Dear colleague,

A film that grows by reaction between two adsorbates cannot sustain an oscillating growth rate at fixed temperature and gas composition, provided the adsorbates obey the Langmuir–Hinshelwood rate laws stated below. I derive this for you in three stages. Dulac's criterion excludes periodic orbits of the coverages, a linear analysis excludes ringing about a steady state, and an identity for the two rates of change shows that every transient ends in a steady state. A model of gallium nitride growth then shows that two stable growth rates can still coexist.

## Premises

1. The surface has a fixed number of equivalent sites per unit area. A site is free or holds one adsorbate, A or B. The fractions holding A and B are $x$ and $y$, and the free fraction is $v=1-x-y$. These fractions are uniform over the surface, and different sites are occupied independently, so the pair $(x,y)$ specifies the state.
2. A and B adsorb on free sites at the rates $av^m$ and $bv^n$, with real exponents $m\ge1$ and $n\ge1$. All rates are counted per site of the surface, so their coefficients have the dimension of inverse time. The coefficients $a$ and $b$ contain the partial pressures at the surface and the number of adsorbates delivered per event.
3. A and B desorb at the first-order rates $d_Ax$ and $d_By$.
4. A and B react at the rate $kxy$. Each event consumes one A and one B, adds one formula unit to the crystal and leaves two free sites. By-products leave at once.
5. The temperature and the gas composition at the surface are fixed. The coefficients $a$, $b$, $d_A$, $d_B$ and $k$ are positive constants, independent of time and coverage.

With a dot for the time derivative, the balances of A and B are

$$\dot x=f(x,y)=av^m-d_Ax-kxy,\tag{1}$$

$$\dot y=g(x,y)=bv^n-d_By-kxy.\tag{2}$$

Let $h$ be the thickness that the film gains when one formula unit per site has been incorporated. The growth rate is then

$$G=hkxy.\tag{3}$$

The physical states fill the closed triangle $x\ge0$, $y\ge0$, $v\ge0$. I write $\Omega$ for its interior, where all three fractions are positive. A steady state is a point with $f=g=0$. A periodic orbit is the path of a solution that is not constant and repeats itself after a finite time.

## The coverages stay inside the triangle

The Dulac function that I shall use is singular on two edges of the triangle, so I first show that no periodic orbit touches an edge.

Because $m\ge1$ and $n\ge1$, the powers $v^{m-1}$ and $v^{n-1}$ are continuous and bounded up to the edge $v=0$, with $v^0$ read as 1. The first derivatives of $f$ and $g$ are therefore bounded on the closed triangle, and the Picard–Lindelöf theorem makes the solution through each point unique. In particular, a solution that starts away from a steady state does not reach one in a finite time.

Adding (1) and (2) and changing the sign gives the balance of free sites,

$$\dot v=d_Ax+d_By+2kxy-\left(av^{m-1}+bv^{n-1}\right)v.\tag{4}$$

Each of the three fractions thus obeys an equation of the form $\dot z=s-\ell z$, with a source $s$ and a loss coefficient $\ell$:

| Fraction $z$ | Source $s$ | Loss coefficient $\ell$ |
|---|---|---|
| $x$ | $av^m$ | $d_A+ky$ |
| $y$ | $bv^n$ | $d_B+kx$ |
| $v$ | $d_Ax+d_By+2kxy$ | $av^{m-1}+bv^{n-1}$ |

On the closed triangle every source is non-negative and every loss coefficient is bounded. On the edge $z=0$ we have $\dot z=s\ge0$, so the flow points outward nowhere. By Nagumo's invariance theorem, which holds for a Lipschitz vector field on a closed convex set, a solution that starts in the triangle stays there. Being bounded, it exists for all $t\ge0$.

Along such a solution $s$ and $\ell$ are functions of time. With $L(t)=\int_0^t\ell\,dt'$, the integrating factor $e^{L}$ gives

$$z(t)=z(0)\,e^{-L(t)}+\int_0^t s(t')\,e^{L(t')-L(t)}\,dt'.\tag{5}$$

Apply this first to $v$. If $v(0)>0$, the first term is positive. If $v(0)=0$, then $x+y=1$ at the start, the source of $v$ is positive there, and the integral is positive. In both cases $v>0$ for all $t>0$. The sources $av^m$ and $bv^n$ are then positive, and (5) gives $x>0$ and $y>0$ for all $t>0$.

Every solution therefore lies in $\Omega$ at every positive time. A steady state, or any point of a periodic orbit, is occupied at some positive time, so all steady states and all periodic orbits lie in $\Omega$.

## Dulac's criterion

On $\Omega$ define the positive, smooth weight

$$\mu(x,y)=\frac{1}{xy}.$$

Multiplying (1) and (2) by it gives

$$\mu f=\frac{av^m}{xy}-\frac{d_A}{y}-k,\qquad \mu g=\frac{bv^n}{xy}-\frac{d_B}{x}-k.$$

The desorption and reaction terms of $\mu f$ do not depend on $x$, and those of $\mu g$ do not depend on $y$, so they drop out of the divergence. For the adsorption terms, use $\partial v/\partial x=\partial v/\partial y=-1$:

$$\frac{\partial(\mu f)}{\partial x}=-\frac{amv^{m-1}}{xy}-\frac{av^m}{x^2y},\qquad \frac{\partial(\mu g)}{\partial y}=-\frac{bnv^{n-1}}{xy}-\frac{bv^n}{xy^2}.$$

Their sum, the weighted divergence, is

$$\sigma=-\frac{1}{xy}\left[av^{m-1}\left(m+\frac{v}{x}\right)+bv^{n-1}\left(n+\frac{v}{y}\right)\right].\tag{6}$$

Every quantity inside the bracket is positive in $\Omega$. Hence $\sigma<0$ throughout $\Omega$, whatever the values of $k$, $d_A$ and $d_B$.

Suppose now that a periodic orbit $C$ exists, with least period $t_p$. By uniqueness it does not cross itself, and its velocity vanishes nowhere, so it is a smooth simple closed curve. It lies in $\Omega$, and since $\Omega$ is convex, so does the region $S$ that it encloses. The functions $\mu f$ and $\mu g$ are therefore continuously differentiable on $S$ and its boundary, and Green's theorem applies. With $C$ traversed counterclockwise,

$$\iint_S\sigma\,dx\,dy=\oint_C\mu\,(f\,dy-g\,dx).\tag{7}$$

Along the orbit $dx=f\,dt$ and $dy=g\,dt$. The right side of (7) is then

$$\pm\int_0^{t_p}\mu\,(fg-gf)\,dt=0,$$

where the sign depends on the direction in which the orbit runs. The left side is the integral of a negative continuous function over a region of positive area, so it is negative. This is a contradiction.

**Under premises 1 to 5, the coverages $x$ and $y$ have no periodic orbit.**

## No ringing about a steady state

The absence of periodic orbits leaves open whether a disturbance can die away through damped oscillations. To settle this, define the positive quantities

$$\alpha=amv^{m-1},\qquad \beta=bnv^{n-1},$$

which are the slopes of the two adsorption rates with respect to $v$. Differentiating (1) and (2) with respect to $x$ and $y$ gives the Jacobian matrix

$$J=-\begin{pmatrix}\alpha+d_A+ky&\alpha+kx\\ \beta+ky&\beta+d_B+kx\end{pmatrix}.\tag{8}$$

Both off-diagonal elements are negative in $\Omega$: each adsorbate lowers the net gain of the other, by blocking sites and by consuming it. The trace is

$$\tau=-\left[\alpha+\beta+d_A+d_B+k(x+y)\right]<0.\tag{9}$$

Since $\tau$ is the unweighted divergence of the flow, the argument from (7) also goes through with the weight 1, which is Bendixson's criterion. This gives you a second proof that there is no periodic orbit.

In the determinant the terms $\alpha\beta$ and $k^2xy$ cancel, leaving

$$D=d_Ad_B+d_A(\beta+kx)+d_B(\alpha+ky)+k(\alpha-\beta)(x-y).\tag{10}$$

The eigenvalues of $J$ are

$$\lambda_\pm=\tfrac12\left(\tau\pm\sqrt{\tau^2-4D}\right).\tag{11}$$

For a two-by-two matrix $\tau^2-4D=(J_{11}-J_{22})^2+4J_{12}J_{21}$, so here

$$\tau^2-4D=\left[\alpha-\beta+d_A-d_B+k(y-x)\right]^2+4(\alpha+kx)(\beta+ky)>0.\tag{12}$$

The eigenvalues are thus real and distinct at every point of $\Omega$. A steady state with $D>0$ has two negative eigenvalues and is a stable node. One with $D<0$ has eigenvalues of opposite sign and is a saddle. No steady state is a focus, and no choice of the coefficients produces the pair of imaginary eigenvalues that a Hopf bifurcation requires.

To first order, a displacement $(\delta x,\delta y)$ from a steady state $(x_*,y_*)$ evolves under the constant matrix $J$ evaluated there. By (3), the growth rate then departs from its steady value by

$$\delta G=hk\,(y_*\,\delta x+x_*\,\delta y)=c_+e^{\lambda_+t}+c_-e^{\lambda_-t},$$

with real constants $c_\pm$ fixed by the initial displacement. Unless both constants vanish, this sum has at most one zero, because $e^{(\lambda_+-\lambda_-)t}$ is strictly monotonic. In linear response the growth rate crosses its steady value at most once.

## Every transient ends in a steady state

The signs in (8) also control disturbances of any size. Take a solution that is not constant, and write $p=\dot x$ and $q=\dot y$. Differentiating (1) and (2) with respect to time gives

$$\dot p=J_{11}p+J_{12}q,\qquad \dot q=J_{21}p+J_{22}q,$$

with $J$ now evaluated along the solution. Multiply the first equation by $q$ and the second by $p$, and add:

$$\frac{d(pq)}{dt}=\tau\,pq-(\alpha+kx)\,q^2-(\beta+ky)\,p^2.\tag{13}$$

To remove the first term on the right, introduce the positive factor $E(t)=\exp\left(-\int_0^t\tau\,dt'\right)$ and put $W=pqE$. Then

$$\dot W=-\left[(\alpha+kx)\,q^2+(\beta+ky)\,p^2\right]E.\tag{14}$$

For $t>0$ both coefficients in the bracket are positive. The rates $p$ and $q$ do not vanish together, since the solution does not reach a steady state in a finite time. Hence $W$ decreases strictly. It has at most one zero, and so has the product $pq$, which shares its sign.

There are two cases. If $pq\le0$ at the start, then $pq<0$ at all later times, and the coverages move monotonically in opposite directions. If $pq>0$ at the start, they move in the same direction, either for good or until one of them turns, after which they move in opposite directions for good. The two coverages together have at most one turning point in the whole transient.

Each coverage is therefore monotonic after some finite time. It is also bounded, so it has a limit. Call the limiting point $(x_*,y_*)$. By continuity $\dot x$ tends to $f(x_*,y_*)$ and $\dot y$ to $g(x_*,y_*)$. If either value differed from zero, the corresponding coverage would change without bound. The limiting point is thus a steady state, it lies in $\Omega$, and

$$\lim_{t\to\infty}G(t)=hkx_*y_*>0.\tag{15}$$

The initial state was arbitrary, so (15) also covers the response after you step the gas composition to a new fixed value. A record of $G$ that keeps oscillating with undiminished amplitude is incompatible with the five premises taken together, whatever values you fit for the coefficients and exponents.

## How many steady states there can be

The limit in (15) may depend on the initial state. The last term of (10) can be negative, so I next ask when a saddle can occur.

At a steady state, (1) and (2) give $av^m=x(d_A+ky)$ and $bv^n=y(d_B+kx)$. For equal exponents, $m=n$, it follows that $\alpha=mx(d_A+ky)/v$ and $\beta=my(d_B+kx)/v$. Substitution in (10) yields

$$D=d_Ad_B+k(d_Ax+d_By)+\frac{m}{v}\left[d_Ad_B(x+y)+k\left(d_Ax^2+d_By^2\right)\right]>0.$$

With equal exponents every steady state is a stable node, so a saddle requires $m\ne n$.

Take $m=1$ and $n=2$. The condition $f=0$ is then linear in $x$. With $Q=a+d_A+ky$, it defines the curve

$$x=\frac{a(1-y)}{Q},\qquad v=\frac{(1-y)(d_A+ky)}{Q},\tag{16}$$

which lies in $\Omega$ for $0<y<1$. On this curve $g=P(y)/Q^2$, where

$$P(y)=b(1-y)^2(d_A+ky)^2-yQ\left[d_BQ+ka(1-y)\right].\tag{17}$$

The steady states correspond to the roots of $P$ between 0 and 1. At the ends of this interval $P(0)=bd_A^2>0$ and $P(1)=-d_B(a+d_A+k)^2<0$, so there is at least one such root. Moreover, $P$ is a quartic with the positive leading coefficient $bk^2$, so it has a further root above 1. There are therefore at most three steady states.

## Numerical illustration: a model of GaN growth

Let A be a gallium-bearing fragment of trimethylgallium and B a nitrogen-bearing fragment of ammonia, competing for one set of sites on growing GaN. I assume that A needs one free site to adsorb and that B needs two, of which one is released at once. The assumed exponents are thus $m$ = 1 and $n$ = 2.

I also assume the following round values:

- adsorption coefficients $a$ = 4 s$^{-1}$ and $b$ = 10 s$^{-1}$;
- desorption coefficients $d_A$ = 0.2 s$^{-1}$ and $d_B$ = 0.1 s$^{-1}$;
- reaction coefficient $k$ = 100 s$^{-1}$;
- layer thickness $h$ = 0.25 nm.

The results belong to this model and are not measured properties of GaN.

With these values (17) has three roots $y_1<y_2<y_3$ between 0 and 1, so the table contains every steady state. The other entries follow from (16), (3), (6), (10) and (11).

| Quantity | State 1 | State 2 | State 3 |
|---|---|---|---|
| Nitrogen-fragment coverage $y$ | 3.17 × 10⁻⁴ | 0.0221 | 0.558 |
| Gallium-fragment coverage $x$ | 0.945 | 0.611 | 0.0294 |
| Free fraction $v$ | 0.0547 | 0.367 | 0.412 |
| Growth rate $G$ (nm/s) | 0.00748 | 0.337 | 0.411 |
| Weighted divergence $\sigma$ (s$^{-1}$) | −3.34 × 10⁵ | −5560 | −4340 |
| Determinant $D$ (s$^{-2}$) | 294 | −183 | 233 |
| $\lambda_+$ (s$^{-1}$) | −3.03 | 2.36 | −3.43 |
| $\lambda_-$ (s$^{-1}$) | −96.9 | −77.3 | −67.9 |
| Type | stable node | saddle | stable node |

In state 1 gallium fragments cover most of the surface. In state 3 nitrogen fragments cover more than half of it, and the film grows 54.9 times as fast under the same gas. The slower of the two relaxation times, $1/|\lambda_+|$, is 0.330 s in state 1 and 0.292 s in state 3.

Suppose that you prepare the surface on the curve (16), so that $p=0$ and $q=P/Q^2$ at the start. Then $W(0)=0$, and by (14) the rate $q$ keeps its initial sign at all later times. The four roots of $P$ are distinct and hence simple, so $P$ is negative between $y_1$ and $y_2$ and positive between $y_2$ and $y_3$. A surface prepared between $y_1$ and the threshold $y_2$ = 0.0221 therefore loses nitrogen fragments monotonically and tends to state 1, where it grows at 0.00748 nm/s. A surface prepared between that threshold and $y_3$ gains them monotonically and tends to state 3, where it grows at 0.411 nm/s.

Three zero crossings mark the steady states in the plot of the initial rate $q=P/Q^2$ against $y$, drawn along the curve (16) with the assumed coefficients and a logarithmic coverage axis. The rate falls through zero at the stable nodes, $y_1$ = 3.17 × 10⁻⁴ and $y_3$ = 0.558, so a surface prepared on either side of one of them moves toward it. At the saddle, $y_2$ = 0.0221, it rises through zero, and the coverage moves away on both sides.

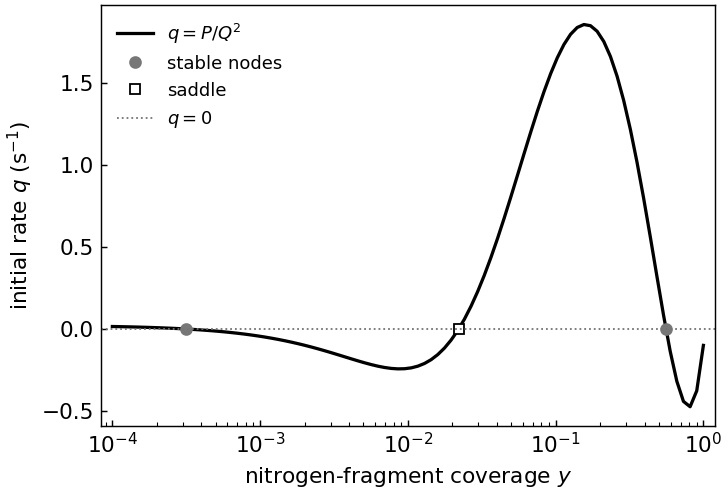

